# Charging energy of a single donor: the D⁰ and D⁻ resonances

## Two peaks, one energy difference

An Sb donor in Ge, weakly coupled to source and drain, holds $N=0,1,2$ electrons (D⁺, D⁰, D⁻). Its ground-state energies are $E_N$, with each electron's energy counted from the conduction-band edge. In the limit of zero temperature and bias, sequential tunnelling gives a conductance peak when the chemical potential of the leads equals $\mu_N=E_N-E_{N-1}$. With the binding energies $E_b(D^0)=E_0-E_1$ and $E_b(D^-)=E_1-E_2$, the peak separation is

$$U=\mu_2-\mu_1=E_2+E_0-2E_1=E_b(D^0)-E_b(D^-).$$

## Smallest model: two exponents

Treat the donor as a fixed charge $+e$ in a medium of permittivity $\varepsilon$, with one isotropic band of mass $m^*$. Lengths are in $a^*=4\pi\varepsilon\hbar^2/(m^*e^2)$ and energies in $Ry^*=\hbar^2/(2m^*a^{*2})$:

$$H_2=-\nabla_1^2-\nabla_2^2-\frac{2}{r_1}-\frac{2}{r_2}+\frac{2}{r_{12}}.$$

One electron has $E_1=-1$, with orbital $e^{-r}$; also $E_0=0$. For two electrons in a spin singlet, take

$$\psi=e^{-\alpha r_1-\beta r_2}+e^{-\beta r_1-\alpha r_2},\qquad x=\beta/\alpha .$$

The squared overlap of the normalised orbitals is $q=[4x/(1+x)^2]^3$. The integrals give $E=\alpha^2T-\alpha W$, where

$$T=\frac{1+x^2+2xq}{1+q},$$

$$W=2(1+x)-\frac{1}{1+q}\left[\frac{2x(1+3x+x^2)}{(1+x)^3}+\frac{5(1+x)q}{8}\right].$$

Minimising over $\alpha$ gives $\alpha=W/(2T)$ and

$$E_2(x)=-\frac{W^2}{4T}.$$

Equal exponents, $x=1$, give $E_2=$ −0.945, above $E_1=-1$, so this choice does not bind the second electron. Numerical minimisation over $x$ gives $\alpha=$ 1.04, $\beta=$ 0.283 and $E_2=$ −1.0266: one electron stays close and the other moves outward, which binds D⁻.

$x=\beta/\alpha$ runs from 0 to 1 in the plot of $E_2(x)$, with $\alpha=W/(2T)$ at every point. The curve has its minimum at $x=$ 0.27, below the threshold $E_1=-1$, and rises above the threshold as the exponents become equal.

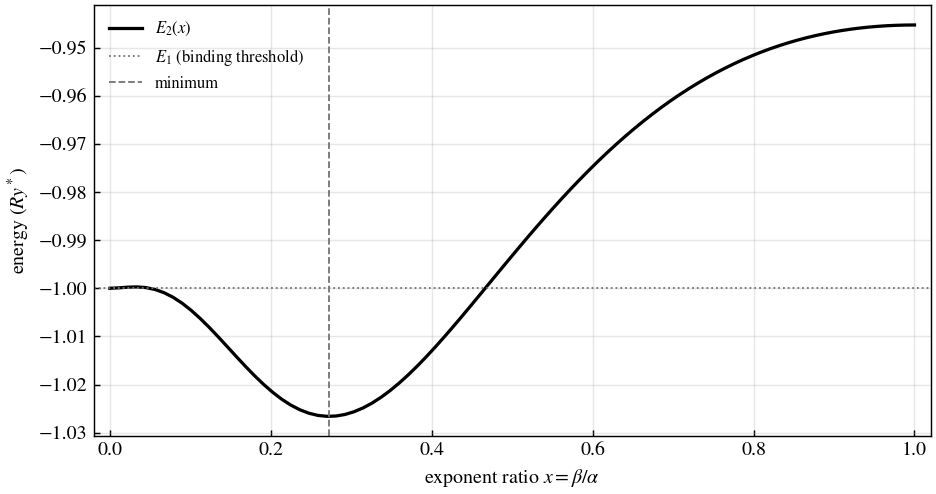

## Comparison with a correlated calculation

The relation for $U$ holds for any $E_N$; the model approximates $E_2$. A larger Ritz basis for the same $H_2$ is $e^{-3s/4}s^n t^{2l}u^m$, with $n,l,m\in\{0,1,2\}$, $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$.

| Wave function | $E_b(D^-)/Ry^*$ | $U/Ry^*$ |
|---|---|---|
| two exponents | 0.027 | 0.973 |
| correlated basis | 0.055 | 0.945 |

By the Ritz principle both values of $E_2$ are upper bounds, so both values of $U$ are upper bounds too.

## Numbers for the Ge model

Use $\varepsilon/\varepsilon_0=$ 16.2 (compiled value, Ioffe Institute, 300 K) and an assumed mass $m^*=$ 0.12 $m_e$. Then $a^*=$ 7.14 nm and $Ry^*=$ 6.22 meV. The correlated basis gives $U=$ 5.88 meV for this model.

## Adding a metallic gate

Let a plane metallic gate lie at distance $d$ from the donor, with the same dielectric filling the space up to it. Neglect screening by source and drain. For $d$ much larger than both orbital radii, the donor and its electrons act as a point charge $Q=(1-N)e$. Integrating the attraction to its image from infinity gives

$$\Delta E_N=-\frac{(1-N)^2e^2}{16\pi\varepsilon d}.$$

D⁺ and D⁻ are lowered equally, while D⁰ is unchanged. To leading order in $1/d$,

$$U_d=U-\frac{e^2}{8\pi\varepsilon d}.$$

For an assumed $d=$ 400 nm, more than ten times $a^*/\beta$, the lowering is 0.111 meV and $U_d=$ 5.77 meV.

If a gate voltage $V_g$ shifts each electron's energy by $-e\eta V_g$, the peaks are separated by $\Delta V_g=U_d/(e\eta)$. An assumed lever arm $\eta=$ 0.2 gives $\Delta V_g=$ 28.8 mV.